# Inhibitor redosing in area-selective ALD: which way does the steady coverage move when the recipe changes?

## Question

I am modelling area-selective atomic layer deposition (ALD). A small silane blocks the sites of an oxide surface that is meant to stay free of film. In my model each ALD cycle displaces a fraction $d$ = 0.05 of the inhibitor present, and a short silane redose after each cycle refills a fraction $r$ = 0.5 of the empty sites.

What happens to the steady inhibitor coverage if I make one of the following changes at a time?

1. The fraction displaced per cycle doubles.
2. The redose lasts twice as long.
3. I redose after every fourth cycle instead of after every cycle.
4. I redose after every fourth cycle, but for four times as long, so that the total silane time stays the same.
5. The temperature goes up from 500 K to 520 K.
6. I start from a saturated inhibitor layer instead of one made by a single short dose.

Can the sign of each effect be seen before calculating, and how large is it? And does a change that raises the coverage also make it settle sooner?

## Answer

All six responses follow from one balance: in the steady state, a redose puts back as much inhibitor as was removed since the previous redose. I will derive that balance first, then predict each effect from it and calculate its size.

### Premises

- The surface has equivalent, independent sites. Each is empty or holds one inhibitor molecule, and the coverage $\theta$ is the occupied fraction.
- An ALD cycle turns $\theta$ into $(1-d)\theta$.
- A redose turns $\theta$ into $\theta+r(1-\theta)$.
- Both $r$ and $d$ lie strictly between 0 and 1 and are independent of coverage and cycle number. An emptied site stays available for refilling, so no sites are lost to film.

To change the length of the redose we need a rate law. I take irreversible adsorption at constant silane pressure, first order in the empty sites: $\mathrm{d}\theta/\mathrm{d}t=k(1-\theta)$. During a redose of duration $t$ the empty fraction is then multiplied by $e^{-kt}$. With the dose $a=kt$, and a displacement exponent $b$ defined in the same way,

$$r=1-e^{-a},\qquad d=1-e^{-b}.$$

Your values correspond to $a$ = 0.693 and $b$ = 0.0513. Every number below belongs to this model, and a prime marks a value after a change.

### The steady state

Let $\theta_0$ be the coverage before the first cycle and $\theta_n$ the coverage just after the $n$-th redose. One cycle followed by one redose gives

$$\theta_{n+1}=(1-d)\theta_n+r\left[1-(1-d)\theta_n\right]=r+\lambda\theta_n,\qquad \lambda=(1-r)(1-d).$$

Write $D=1-\lambda=r+d-rd$. The coverage that reproduces itself is

$$\boxed{\theta^*=\frac{r}{D}=\frac{r}{r+d-rd}}$$

Subtracting $\theta^*=r+\lambda\theta^*$ from the recurrence gives $\theta_{n+1}-\theta^*=\lambda(\theta_n-\theta^*)$, and therefore

$$\theta_n-\theta^*=\lambda^n(\theta_0-\theta^*). \tag{1}$$

Since $0<\lambda<1$, the coverage tends to $\theta^*$ from any start. Because $\lambda=e^{-(a+b)}$, the number of cycles per tenfold reduction of the deviation is

$$N=\frac{\ln 10}{a+b}. \tag{2}$$

The steady state is a sawtooth, falling in each cycle and rising in each redose. Call the empty fraction just after a redose $u=1-\theta^*$, and the empty fraction just before a redose $w=1-(1-d)\theta^*$. Then

$$u=\frac{d(1-r)}{D},\qquad w=\frac{d}{D},\qquad u=(1-r)\,w. \tag{3}$$

A cycle removes $d\,\theta^*$ and a redose adds $rw=ru/(1-r)$. Equating the two gives the ratio of occupied to empty sites just after redosing, which I will call the odds:

$$\Omega=\frac{\theta^*}{u}=\frac{r}{(1-r)\,d}=\frac{e^{a}-1}{d},\qquad u=\frac{1}{1+\Omega}. \tag{4}$$

The odds are a refill factor, $e^a-1$, divided by a loss factor, $d$. A change in the recipe can thus be followed through each factor separately.

For your baseline, $\theta^*$ = 0.9524 and $\Omega$ = 20. The empty fraction swings between $u$ = 4.76 % and $w$ = 9.52 %. The deviation from the steady state is multiplied by $\lambda$ = 0.475 per cycle, so $N$ = 3.09.

### 1. Twice the displacement

**Reasoning.** More inhibitor is removed per cycle, so the redose has to put more back. At fixed $r$ it can do so if it finds more empty sites, and the coverage must fall. The empty fraction should grow by less than a factor of two, because the doubled $d$ acts on a coverage that is now lower.

**Calculation.** Differentiating the steady state gives

$$\frac{\partial\theta^*}{\partial d}=-\frac{r(1-r)}{D^2}<0,\qquad \frac{\partial\ln u}{\partial\ln d}=\theta^*<1.$$

For the finite step, equation (4) says that doubling $d$ halves the odds. Hence

$$\frac{u'}{u}=\frac{1+\Omega}{1+\Omega/2}=\frac{2}{1+u},$$

which is 1.91. The coverage falls from 0.9524 to 0.9091, and the empty fraction after redosing rises to 9.09 %.

The factor $\lambda$ drops from 0.475 to 0.450, so this lower coverage is reached slightly sooner, with $N'$ = 2.88. Displacement, like refilling, reduces the difference between two surfaces that started with different coverages.

### 2. Twice the redose time

**Reasoning.** An empty site stays empty through the original redose with probability $1-r$, and through the doubled one with probability $(1-r)^2$. If the redose met the same number of empty sites as before, $u$ would be multiplied by $1-r$, which here is one half. But the sites it meets include those left empty by the previous redose, since $w=d+(1-d)u$, and these become fewer too. So $u$ should fall to less than half its former value.

**Calculation.** Doubling $a$ gives $r'=1-(1-r)^2$ = 0.75. By equation (4) the odds are multiplied by

$$\frac{\Omega'}{\Omega}=\frac{e^{2a}-1}{e^{a}-1}=e^{a}+1=\frac{2-r}{1-r}, \tag{5}$$

which is 3. The coverage rises to 0.9836. The empty fraction after redosing falls to 1.64 %, or 0.344 times its baseline value. Settling is faster as well, with $N'$ = 1.60.

Since $e^a+1>2$ for any positive dose, doubling the redose time raises $\theta^*$ more than halving $d$ does. For the same reason it takes less than a doubled redose to cancel the effect of change 1 on $\theta^*$. The condition is $e^{a'}-1=2(e^a-1)$, so

$$\frac{t'}{t}=\frac{\ln\left(2e^a-1\right)}{a},$$

which is 1.58.

The other end of the sawtooth responds less. By equation (3),

$$w=\frac{d}{1-(1-d)e^{-a}}\;\longrightarrow\; d\qquad (a\to\infty),$$

because even a full layer loses the fraction $d$ in the next cycle. Doubling the redose takes $w$ from 9.52 % to 6.56 %, and no redose time takes it below 5 %.

### 3. The same redose after every fourth cycle

**Reasoning.** Four cycles in a row act like one cycle with a larger displaced fraction. This is change 1 again, so the coverage falls. The later cycles of the four act on an already thinned layer, so together they displace less than the fraction $4d$. The odds should therefore fall by a factor somewhat below four.

**Calculation.** A block of $m$ cycles leaves the fraction $(1-d)^m$ of the inhibitor in place. Its displaced fraction is

$$d_m=1-(1-d)^m=1-e^{-mb}.$$

The boxed result and equations (1), (3) and (4) hold with $d_m$ in place of $d$, with $n$ now counting blocks. For $m=4$ we have $d_4$ = 0.185, and the odds fall by the factor $d_4/d$ = 3.71. The coverage just after redosing becomes 0.8435, and the empty fraction swings between 15.6 % and 31.3 %.

The cycles of a block now start from different coverages. If $\theta_m^*$ is the steady coverage just after redosing, they start from $\theta_m^*$, $(1-d)\theta_m^*$, and so on. To compare schedules, define the mean coverage at the start of a cycle:

$$\bar\theta_m=\frac{\theta_m^*}{m}\sum_{j=0}^{m-1}(1-d)^j=\theta_m^*\,\frac{d_m}{m\,d}. \tag{6}$$

The mean empty fraction is $\bar u=1-\bar\theta_m$, and for $m=1$ it equals $u$. Here it rises from 4.76 % to 21.8 %.

The deviation shrinks by $e^{-(a+mb)}$ per block. The exponent per cycle is thus $a/m+b$, which replaces $a+b$ in equation (2). Settling slows to $N'$ = 10.3 cycles.

### 4. The same total silane time in fewer, longer redoses

**Reasoning.** Here the sign depends on where in the sawtooth you look.

Just after the redose, equation (4) decides. A fourfold dose raises the refill factor more than fourfold, while four cycles raise the loss factor less than fourfold. The peak coverage should rise.

Just before the redose, the empty fraction is at least $d_4$, even if the block started from a full layer. Since $d_4$ = 18.5 % exceeds the baseline $w$ = 9.52 %, the lowest coverage must fall.

For the mean, note that a block loses $m\,d\,\bar\theta_m$ of inhibitor, and that the redose returns this amount. The mean coverage is therefore proportional to the silane uptake per cycle. The late part of a long redose acts on a surface that the early part has largely filled, which suggests a smaller uptake and a lower mean.

**Calculation.** The refilled fraction is now $r_m=1-e^{-ma}$, and the odds are

$$\Omega_m=\frac{e^{ma}-1}{1-e^{-mb}}. \tag{7}$$

As functions of $m$, numerator and denominator both vanish at $m=0$. The numerator is convex, so it exceeds $m(e^a-1)$ for $m>1$. The denominator is concave, so it is less than $m(1-e^{-b})$ there. Thus $\Omega_m>\Omega$ for every real $m>1$, which proves the rise of the peak.

For the mean, insert $\theta_m^*=r_m/(r_m+d_m-r_md_m)$ into equation (6):

$$\frac{1}{\bar\theta_m}=m\,d\left(\frac{1}{r_m}+\frac{1}{d_m}-1\right).$$

The identity $1/(1-e^{-x})=\tfrac12\left[1+\coth(x/2)\right]$ turns this into

$$\frac{1}{\bar\theta_m}=d\left[\frac{g(ma/2)}{a}+\frac{g(mb/2)}{b}\right],\qquad g(x)=x\coth x. \tag{8}$$

The function $g$ increases for $x>0$, because

$$\frac{\mathrm{d}g}{\mathrm{d}x}=\frac{\sinh 2x-2x}{2\sinh^2x}>0.$$

So $\bar\theta_m$ falls steadily with $m$, whatever the values of $r$ and $d$. Among these schedules of equal total silane time, redosing after every cycle gives the highest mean coverage.

For $m=4$ the refilled fraction is $r_4$ = 0.9375. The empty fraction just after redosing falls to 1.22 %, but just before redosing it rises to 19.5 %. Its mean rises to 8.39 %, which is 1.76 times the baseline. A coverage read just after the redose would thus show an improvement, although the average cycle starts on a more open surface.

The deviation shrinks by $e^{-m(a+b)}$ per block. That is the baseline rate per cycle, so $N$ is unchanged.

**Can a still longer redose restore the mean?** Since $\theta_m^*<1$, equation (6) gives the ceiling

$$\bar\theta_m<\frac{d_m}{m\,d}.$$

This ceiling is the average of the first $m$ terms of a decreasing sequence, so it decreases with $m$. It is 0.9750 for $m=2$, 0.9508 for $m=3$ and 0.9275 for $m=4$, to be compared with the baseline 0.9524. For $m\ge3$, no redose is long enough.

The steady empty fraction is plotted against $m$, treated as continuous, at equal total silane time with $r$ = 0.5 and $d$ = 0.05. As the redoses become fewer and longer, $u$ falls while $w$ and the mean $\bar u$ rise. The ceiling on the mean coverage appears as the lower bound $1-d_m/(md)$ on $\bar u$, which crosses the baseline just below $m=3$.

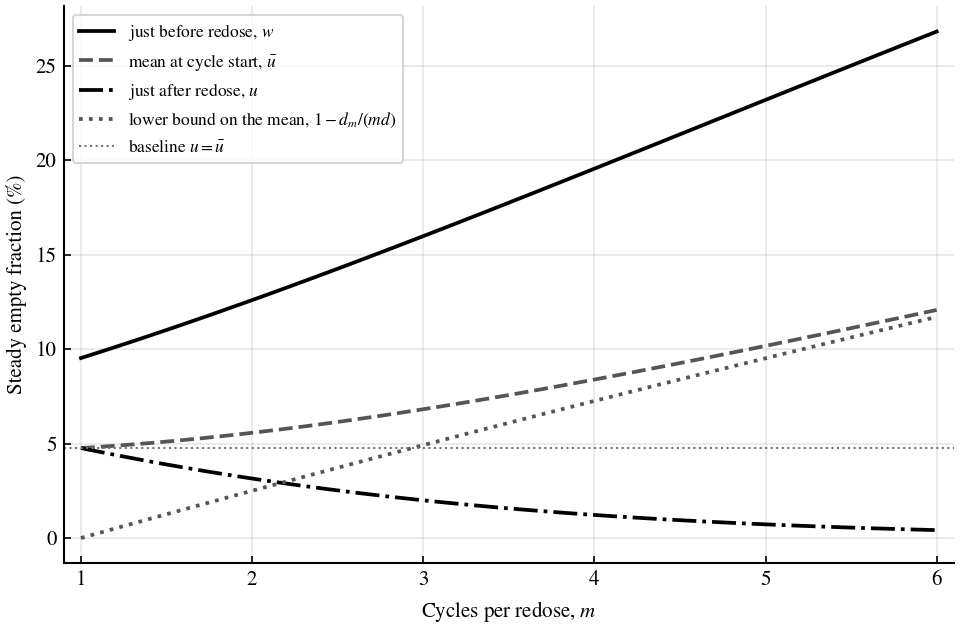

For $m=2$, equation (6) requires a peak coverage $\theta_2^*=2d\,\theta^*/d_2$ = 0.9768. Equation (4) then gives the dose through $e^{a'}-1=d_2\,\theta_2^*/(1-\theta_2^*)$. The redose has to last 2.35 times as long as the original one, so halving the number of redoses costs more silane time in total.

### 5. A higher temperature

This change needs a further premise. At fixed pulse times and pressures, let both exponents follow Arrhenius laws,

$$a\propto e^{-E_r/k_BT},\qquad b\propto e^{-E_d/k_BT},$$

where $k_B$ is the Boltzmann constant and your $r$ and $d$ apply at $T_0$ = 500 K. I assume $E_r$ = 0.5 eV for refilling and compare two assumed values for displacement, $E_d$ = 0.6 eV and $E_d$ = 0.9 eV. These are parameters of the model and describe no particular silane.

**Reasoning.** Heating speeds up both processes, so they compete. If the two activation energies were equal, $a$ and $b$ would be multiplied by the same factor. That is equation (7) with this factor in the role of $m$, and the coverage after redosing would rise. For heating to lower $\theta^*$, the energy $E_d$ must therefore exceed $E_r$ by a finite margin.

**Calculation.** From equation (4), the sensitivities of the odds to the two exponents are

$$S_a=\frac{\partial\ln\Omega}{\partial\ln a}=\frac{a}{1-e^{-a}},\qquad S_b=-\frac{\partial\ln\Omega}{\partial\ln b}=\frac{b}{e^{b}-1}.$$

We have $S_a>1$ because $1-e^{-a}<a$, and $S_b<1$ because $e^b-1>b$. The chain rule gives

$$\frac{\mathrm{d}\ln\Omega}{\mathrm{d}T}=\frac{S_aE_r-S_bE_d}{k_BT^2}. \tag{9}$$

At the baseline, $S_a$ = 1.39 and $S_b$ = 0.975. A small temperature rise lowers $\theta^*$ if $E_d/E_r$ exceeds $S_a/S_b$ = 1.42, that is, if $E_d$ exceeds 0.711 eV. The two assumed values lie on opposite sides of this threshold.

For the full step to $T_1$ = 520 K, each exponent is multiplied by $\exp\left[(E/k_B)(1/T_0-1/T_1)\right]$, with $E$ its own activation energy. The dose $a$ grows by the factor 1.56, giving $r'$ = 0.661.

- With $E_d$ = 0.6 eV, $b$ grows by the factor 1.71 and $d'$ = 0.0839. The coverage **rises** to 0.9588, although displacement has been accelerated more than refilling.
- With $E_d$ = 0.9 eV, $b$ grows by the factor 2.23 and $d'$ = 0.108. The coverage **falls** to 0.9475.

The finite step leaves $\theta^*$ unchanged if the loss factor grows in the same proportion as the refill factor, $d'=d\,(e^{a'}-1)/(e^a-1)$. With $b'=-\ln(1-d')$, this happens at

$$E_d=\frac{k_B\ln(b'/b)}{1/T_0-1/T_1},$$

which is 0.779 eV and again lies between the two assumed values.

In both cases the empty fraction just before redosing grows, to 12.2 % and 15.5 % respectively. In both cases settling is faster, since $a$ and $b$ both increase.

### 6. A saturated starting layer

**Reasoning.** The balance between loss and refill does not contain $\theta_0$. A better starting layer should therefore help during the first cycles and leave the steady coverage where it was.

**Calculation.** A single short dose on a bare surface gives $\theta_0=r$, and a saturated layer has $\theta_0=1$. By equation (1), the difference between the two runs after $n$ redoses is

$$\Delta\theta_n=(1-r)\lambda^n.$$

It starts at 0.50 and first drops below 0.001 after 9 cycles. Summed over the starts of all cycles, the reduction in empty fraction is a geometric series:

$$\sum_{n=0}^{\infty}\Delta\theta_n=\frac{1-r}{D},$$

which is 0.952. However long the run, the saturated start saves less than the equivalent of one cycle on a fully bare surface. The doubled redose of change 2 lowers the empty fraction by 0.0312 in every steady cycle, so it saves the same amount in about 30 steady cycles and keeps adding to it afterwards.

### The changes side by side

The table lists the steady empty fractions and the number of cycles per tenfold reduction of the deviation.

| Recipe | After redose, $u$ (%) | Before redose, $w$ (%) | Mean at cycle start, $\bar u$ (%) | $N$ |
|---|---|---|---|---|
| Baseline | 4.76 | 9.52 | 4.76 | 3.09 |
| 1. Doubled $d$ | 9.09 | 18.2 | 9.09 | 2.88 |
| 2. Doubled redose time | 1.64 | 6.56 | 1.64 | 1.60 |
| 3. Every fourth cycle | 15.6 | 31.3 | 21.8 | 10.3 |
| 4. Every fourth cycle, fourfold time | 1.22 | 19.5 | 8.39 | 3.09 |
| 5. Hotter, $E_d$ = 0.6 eV | 4.12 | 12.2 | 4.12 | 1.97 |
| 5. Hotter, $E_d$ = 0.9 eV | 5.25 | 15.5 | 5.25 | 1.92 |
| 6. Saturated start | 4.76 | 9.52 | 4.76 | 3.09 |

Of these changes, the doubled redose is the one that lowers all three empty fractions.

As for your last question, a higher coverage does not imply faster settling. Refilling and displacement oppose each other in the odds of equation (4), but they add in the settling rate of equation (2). Changes 1 and 2 both shorten the settling while moving $\theta^*$ in opposite directions, and change 4 raises the coverage after redosing without altering $N$.